\section*{Premises and conventions}

I want the state of a qubit under continuous quantum nondemolition (QND) measurement as an explicit function of the measurement record. My conventions are $\sigma_z|0\rangle=|0\rangle$, $\sigma_z|1\rangle=-|1\rangle$, $\rho_{ij}=\langle i|\rho|j\rangle$ and $z=\rho_{00}-\rho_{11}$. The initial populations are $p_0=(1+z_0)/2$ and $p_1=(1-z_0)/2$, and $\mathrm{E}$ denotes the average over records. I use three premises.

(P1) The qubit Hamiltonian is proportional to $\sigma_z$, so it commutes with the measured observable. I work in the rotating frame in which it vanishes.

(P2) The qubit couples to a single Markovian channel with operator $c=\sqrt{\Gamma/2}\,\sigma_z$ and constant $\Gamma>0$. There is no other relaxation or dephasing.

(P3) A homodyne detector of efficiency $0<\eta\le1$ monitors the quadrature $c+c^\dagger$. The conditional state and the detector output $Y$, with $Y(0)=0$, obey the It\^o equations
\begin{equation}\label{eq:sme}
\begin{split}
d\rho={}&\Big(c\rho c^\dagger-\tfrac12c^\dagger c\rho-\tfrac12\rho c^\dagger c\Big)dt\\
&+\sqrt{\eta}\,\Big(c\rho+\rho c^\dagger-\mathrm{Tr}[(c+c^\dagger)\rho]\,\rho\Big)dW,
\end{split}
\end{equation}
\begin{equation}\label{eq:output}
dY=\sqrt{\eta}\,\mathrm{Tr}[(c+c^\dagger)\rho]\,dt+dW,
\end{equation}
where $W$ is a standard Wiener process, $dW^2=dt$.

The drift in \eqref{eq:output} is $\sqrt{2\eta\Gamma}\,z$. I therefore define the measurement time $\tau_m$, a record $r$ scaled so that its drift is $z$, and the integrated record $X$:
\begin{equation}\label{eq:record}
\begin{gathered}
\tau_m=\frac{1}{2\eta\Gamma},\qquad r\,dt=\sqrt{\tau_m}\,dY=z\,dt+\sqrt{\tau_m}\,dW,\\
X(t)=\frac{1}{\tau_m}\int_0^t r\,dt'.
\end{gathered}
\end{equation}

\section*{Step 1: equations for the matrix elements}

Since $\sigma_z^2=1$, the first bracket of \eqref{eq:sme} is $(\Gamma/2)(\sigma_z\rho\sigma_z-\rho)$. Its diagonal elements vanish and its $01$ element is $-\Gamma\rho_{01}$. The second bracket is $\sqrt{\Gamma/2}\,(\sigma_z\rho+\rho\sigma_z-2z\rho)$, and the anticommutator in it is diagonal, with elements $2\rho_{00}$ and $-2\rho_{11}$. Hence $d\rho_{00}=\sqrt{2\eta\Gamma}\,(1-z)\rho_{00}\,dW=-d\rho_{11}$. With $\rho_{00}=(1+z)/2$ I obtain
\begin{equation}\label{eq:dz}
dz=\sqrt{2\eta\Gamma}\,(1-z^2)\,dW,
\end{equation}
\begin{equation}\label{eq:dcoh}
d\rho_{01}=-\Gamma\rho_{01}\,dt-\sqrt{2\eta\Gamma}\,z\,\rho_{01}\,dW.
\end{equation}
The two eigenstates, with $z=\pm1$ and $\rho_{01}=0$, are stationary. From here on I take $|z_0|<1$.

\section*{Step 2: the populations}

I look for a variable in which the noise of \eqref{eq:dz} is additive. The function $u=\mathrm{artanh}\,z$ has $u'=1/(1-z^2)$ and $u''=2z/(1-z^2)^2$, while $dz^2=(1-z^2)^2dt/\tau_m$. As long as $|z|<1$, It\^o's formula gives
\begin{equation}\label{eq:du}
du=u'\,dz+\tfrac12u''\,dz^2=\frac{dW}{\sqrt{\tau_m}}+\frac{z\,dt}{\tau_m}=\frac{r\,dt}{\tau_m}.
\end{equation}
The drift is bounded, so $|u(t)-u_0|\le t/\tau_m+|W(t)|/\sqrt{\tau_m}$, with $u_0=\mathrm{artanh}\,z_0$ and $W(0)=0$. Thus $u$ stays finite, $z$ does not reach $\pm1$ in finite time, and \eqref{eq:du} holds for all $t$. Integration gives
\begin{equation}\label{eq:shift}
\mathrm{artanh}\,z(t)=\mathrm{artanh}\,z_0+X(t).
\end{equation}
Because $\rho_{00}/\rho_{11}=e^{2u}$ and the populations sum to one, this is the same as
\begin{equation}\label{eq:pop}
\rho_{00}=\frac{p_0e^{X}}{N},\qquad \rho_{11}=\frac{p_1e^{-X}}{N},\qquad
N=p_0e^{X}+p_1e^{-X}=\frac{\cosh(u_0+X)}{\cosh u_0}.
\end{equation}

\section*{Step 3: the coherence}

Equation \eqref{eq:dcoh} is linear with real coefficients, so its solution is $\rho_{01}(0)$ times a positive factor. The phase of $\rho_{01}$ is therefore constant, and a coherence that starts at zero stays there. Otherwise I apply It\^o's formula to the logarithm:
\begin{equation}\label{eq:logcoh}
d\ln|\rho_{01}|=-\Gamma\,dt-\frac{z^2}{2\tau_m}\,dt-\frac{z\,dW}{\sqrt{\tau_m}}.
\end{equation}
I compare this with $\sqrt{\rho_{00}\rho_{11}}=1/(2\cosh u)$. The first two derivatives of $\ln\cosh u$ are $z$ and $1-z^2$, so \eqref{eq:du} gives
\begin{equation}\label{eq:logpop}
d\ln\sqrt{\rho_{00}\rho_{11}}=-z\,du-\frac{1-z^2}{2\tau_m}\,dt
=-\frac{1+z^2}{2\tau_m}\,dt-\frac{z\,dW}{\sqrt{\tau_m}}.
\end{equation}
When I subtract \eqref{eq:logpop} from \eqref{eq:logcoh}, the noise and the terms in $z^2$ cancel. What remains is $[-\Gamma+1/(2\tau_m)]\,dt=-(1-\eta)\Gamma\,dt$, and so
\begin{equation}\label{eq:C}
C(t)\equiv\frac{|\rho_{01}|}{\sqrt{\rho_{00}\rho_{11}}}=C(0)\,e^{-(1-\eta)\Gamma t},
\end{equation}
whatever the record. From \eqref{eq:pop} I have $\sqrt{\rho_{00}\rho_{11}}=\sqrt{p_0p_1}/N$. With the constant phase, this completes the solution:
\begin{equation}\label{eq:solution}
\rho(t)=\frac{1}{p_0e^{X}+p_1e^{-X}}
\begin{pmatrix}
p_0e^{X} & \rho_{01}(0)\,e^{-(1-\eta)\Gamma t}\\
\rho_{10}(0)\,e^{-(1-\eta)\Gamma t} & p_1e^{-X}
\end{pmatrix}.
\end{equation}
At a given time the whole record enters through the single number $X$. The purity follows from $\mathrm{Tr}\,\rho^2=1-2\det\rho$:
\begin{equation}\label{eq:purity}
\mathrm{Tr}\,\rho^2=1-\tfrac12(1-z^2)(1-C^2).
\end{equation}
For $\eta=1$ a pure initial state keeps $C=1$ and remains pure.

\section*{Step 4: the Born rule}

Equation \eqref{eq:dz} has no drift and $z$ is bounded, so $z$ is a martingale and $\mathrm{E}[z(t)]=z_0$. By the convergence theorem for bounded martingales, $z(t)$ tends with probability one to a limit $z_\infty$, and $\mathrm{E}[z_\infty]=z_0$. To find the possible limits I apply the It\^o isometry to \eqref{eq:dz}:
\begin{equation}\label{eq:isometry}
\mathrm{E}[z(t)^2]-z_0^2=\frac{1}{\tau_m}\int_0^t\mathrm{E}\big[(1-z^2)^2\big]\,dt'.
\end{equation}
The left side is at most one, so the integral stays bounded as $t\to\infty$. By dominated convergence its integrand tends to $\mathrm{E}[(1-z_\infty^2)^2]$, which must then be zero. Hence $z_\infty=\pm1$. The two probabilities sum to one and differ by $z_0$, which fixes them:
\begin{equation}\label{eq:born}
\Pr(z_\infty=+1)=p_0,\qquad \Pr(z_\infty=-1)=p_1.
\end{equation}
This is the Born rule for $\sigma_z$. The same argument started at time $t$ shows that $\rho_{00}(t)$ is the probability of $z_\infty=+1$ given the record up to $t$.

\section*{Step 5: statistics of the record and Bayes's rule}

Let $s=t/\tau_m$. By \eqref{eq:du} and \eqref{eq:shift}, $X$ has drift $\tanh(u_0+X)$ and unit noise variance per unit $s$. Its density obeys the Fokker--Planck equation
\begin{equation}\label{eq:fp}
\partial_sP=-\partial_X\big[\tanh(u_0+X)\,P\big]+\tfrac12\partial_X^2P,\qquad P(X,0)=\delta(X).
\end{equation}
With primes now denoting $\partial_X$, equation \eqref{eq:pop} gives $N'/N=\tanh(u_0+X)$ and $N''=N$. I substitute $P=Ne^{-s/2}\varphi$. The terms in $N'\varphi'$ cancel, and the right side becomes $Ne^{-s/2}(\varphi''-\varphi)/2$. The left side is $Ne^{-s/2}(\partial_s\varphi-\varphi/2)$. So $\varphi$ solves the heat equation $\partial_s\varphi=\varphi''/2$, and since $N=1$ at $X=0$, it is $\varphi=e^{-X^2/2s}/\sqrt{2\pi s}$. Completing the squares, I find
\begin{equation}\label{eq:mixture}
P=p_0g_++p_1g_-,\qquad g_\pm(X)=\frac{1}{\sqrt{2\pi s}}\exp\Big[-\frac{(X\mp s)^2}{2s}\Big].
\end{equation}
By \eqref{eq:record}, $g_\pm$ is the density of $X$ for a qubit held at $z=\pm1$, that is, the likelihood of the record for each eigenstate. Using $g_\pm=e^{\pm X-s/2}\varphi$, I rewrite \eqref{eq:solution} as
\begin{equation}\label{eq:bayes}
\rho_{00}=\frac{p_0g_+}{P},\qquad \rho_{11}=\frac{p_1g_-}{P},\qquad
\rho_{01}=\rho_{01}(0)\,\frac{\sqrt{g_+g_-}}{P}\,e^{-(1-\eta)\Gamma t}.
\end{equation}
This is the quantum Bayesian rule, valid under (P1)--(P3) for all $t>0$. The populations follow Bayes's formula, and the coherence is updated with the geometric mean of the likelihoods and damped at the rate $(1-\eta)\Gamma$.

I draw two consequences. First, $\int\sqrt{g_+g_-}\,dX=e^{-s/2}=e^{-\eta\Gamma t}$, so averaging \eqref{eq:bayes} with the weight $P$ gives
\begin{equation}\label{eq:average}
\mathrm{E}[\rho_{01}(t)]=\rho_{01}(0)\,e^{-\eta\Gamma t}e^{-(1-\eta)\Gamma t}=\rho_{01}(0)\,e^{-\Gamma t},
\end{equation}
in agreement with the average of \eqref{eq:dcoh}. Second, suppose I predict $z_\infty$ from the sign of $X(t)$. By Step 4 the probability of a wrong prediction is
\begin{equation}\label{eq:error}
P_{\rm err}=\int_{-\infty}^0P\rho_{00}\,dX+\int_0^\infty P\rho_{11}\,dX
=\tfrac12\,\mathrm{erfc}\sqrt{\frac{t}{2\tau_m}},
\end{equation}
because the integrands are $p_0g_+$ and $p_1g_-$ and the two Gaussian tails have equal weight.

\section*{Step 6: a spin read through a resonator}

I model a Si spin qubit as a two-level system coupled dispersively to one microwave mode $a$. The mode loses energy at the rate $\kappa$ through a single port and is driven at its bare frequency with real amplitude $\mathcal{E}$. Apart from the drive, its input is the vacuum. In the frame rotating with the spin and the drive I take
\begin{equation}\label{eq:H}
H=\hbar\chi\,\sigma_za^\dagger a+i\hbar\mathcal{E}(a^\dagger-a),\qquad \chi>0,\quad\mathcal{E}>0.
\end{equation}
The joint state obeys \eqref{eq:sme} and \eqref{eq:output} with $-(i/\hbar)[H,\rho]\,dt$ added to $d\rho$ and with $c$ replaced by $L=i\sqrt{\kappa}\,a$, where the factor $i$ fixes the local-oscillator phase. The deterministic part of $d\rho/dt$ is then $K\rho+\rho K^\dagger+L\rho L^\dagger$, with $K=-iH/\hbar-\kappa a^\dagger a/2$.

On a coherent state of amplitude $\alpha$ with $\sigma_z=\pm1$, $K$ acts as $[\mathcal{E}-(\kappa/2\pm i\chi)\alpha]\,a^\dagger-\mathcal{E}\alpha$. The bracket vanishes for
\begin{equation}\label{eq:pointer}
\alpha_\pm=\frac{\mathcal{E}\,(\kappa/2\mp i\chi)}{D},\qquad D=\frac{\kappa^2}{4}+\chi^2,\qquad
\bar n=|\alpha_\pm|^2=\frac{\mathcal{E}^2}{D}.
\end{equation}
The orthonormal states $|0\rangle=|{\uparrow},\alpha_+\rangle$ and $|1\rangle=|{\downarrow},\alpha_-\rangle$ are thus eigenvectors of both $K$ and $L$, and a state in their span stays in it. I assume that the system starts in this span, and $\rho_{ij}$ refers to these two states.

The populations have no drift, since $-2\mathcal{E}\,\mathrm{Re}\,\alpha_\pm+\kappa\bar n=0$. The drift of the coherence is $\lambda\rho_{01}$, with $\lambda=-\mathcal{E}(\alpha_++\alpha_-^*)+\kappa\alpha_+\alpha_-^*$. The imaginary part of $\lambda$ is a rotation about $z$, which I absorb into the frame of (P1). The real part gives
\begin{equation}\label{eq:Gamma}
\Gamma=-\mathrm{Re}\,\lambda=\frac{\kappa\mathcal{E}^2}{D}-\frac{\kappa\mathcal{E}^2(\kappa^2/4-\chi^2)}{D^2}
=\frac{8\kappa\chi^2\bar n}{\kappa^2+4\chi^2}.
\end{equation}
On the same span $L=\sqrt{\kappa}\,\mathcal{E}(\chi\sigma_z+i\kappa/2)/D$, which is $\sqrt{\Gamma/2}\,\sigma_z$ plus an imaginary constant. That constant cancels in $L\rho+\rho L^\dagger$ and in $L+L^\dagger$, so it enters neither the noise term nor the record. The model therefore satisfies (P1)--(P3), with $\Gamma$ given by \eqref{eq:Gamma}.

\section*{Numerical illustration}

For the model Si spin qubit I assume $\chi/2\pi=0.2$ MHz, $\kappa/2\pi=2$ MHz, $\bar n=10$ and $\eta=0.4$, so the results below belong to this model. Equations \eqref{eq:Gamma} and \eqref{eq:record} give $1/\Gamma=103$ ns and $\tau_m=129$ ns. The normalised coherence $C$ decays with the time constant $1/[(1-\eta)\Gamma]=172$ ns.

I start from $(|0\rangle+|1\rangle)/\sqrt2$, for which $z_0=0$ and $C(0)=1$. I take a record whose time average over $t=200$ ns is $\bar r=0.6$, so that $X=\bar r\,t/\tau_m=0.928$. Equations \eqref{eq:shift} and \eqref{eq:C} give $z=0.730$ and $C=0.313$, and \eqref{eq:solution} gives
\begin{equation}
\rho_{00}=0.865,\qquad \rho_{11}=0.135,\qquad \rho_{01}=0.107.
\end{equation}
The purity \eqref{eq:purity} is 0.789. The coherence for this record is larger than the average over all records, which by \eqref{eq:average} is 0.072. If the measurement continues, this run ends in $|0\rangle$ with probability 0.865. Over all records, the sign of $X$ at this time predicts the outcome wrongly with probability $P_{\rm err}=0.107$. By \eqref{eq:error}, reducing $P_{\rm err}$ to 0.01 takes $t=5.41\,\tau_m$, which is 700 ns.

The solution \eqref{eq:solution} of Step 3 is plotted against the integrated record $X$ for the same initial state, at $t=200$ ns and $\eta=0.4$, with the record above marked at $X=0.928$. As $|X|$ grows, the population moves into one eigenstate and the coherence falls from its maximum at $X=0$ to below its average over all records, 0.072. For every $X$ the coherence is the same fraction $C=0.313$ of $\sqrt{\rho_{00}\rho_{11}}$, the value it would have for an ideal detector with $\eta=1$.

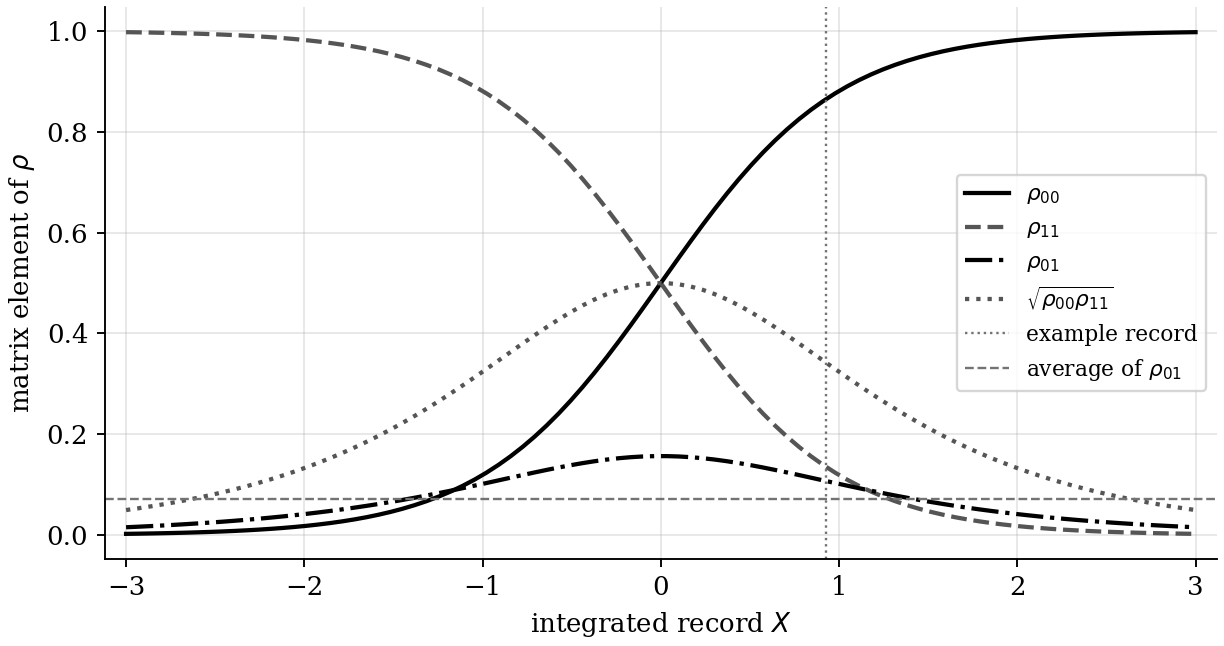

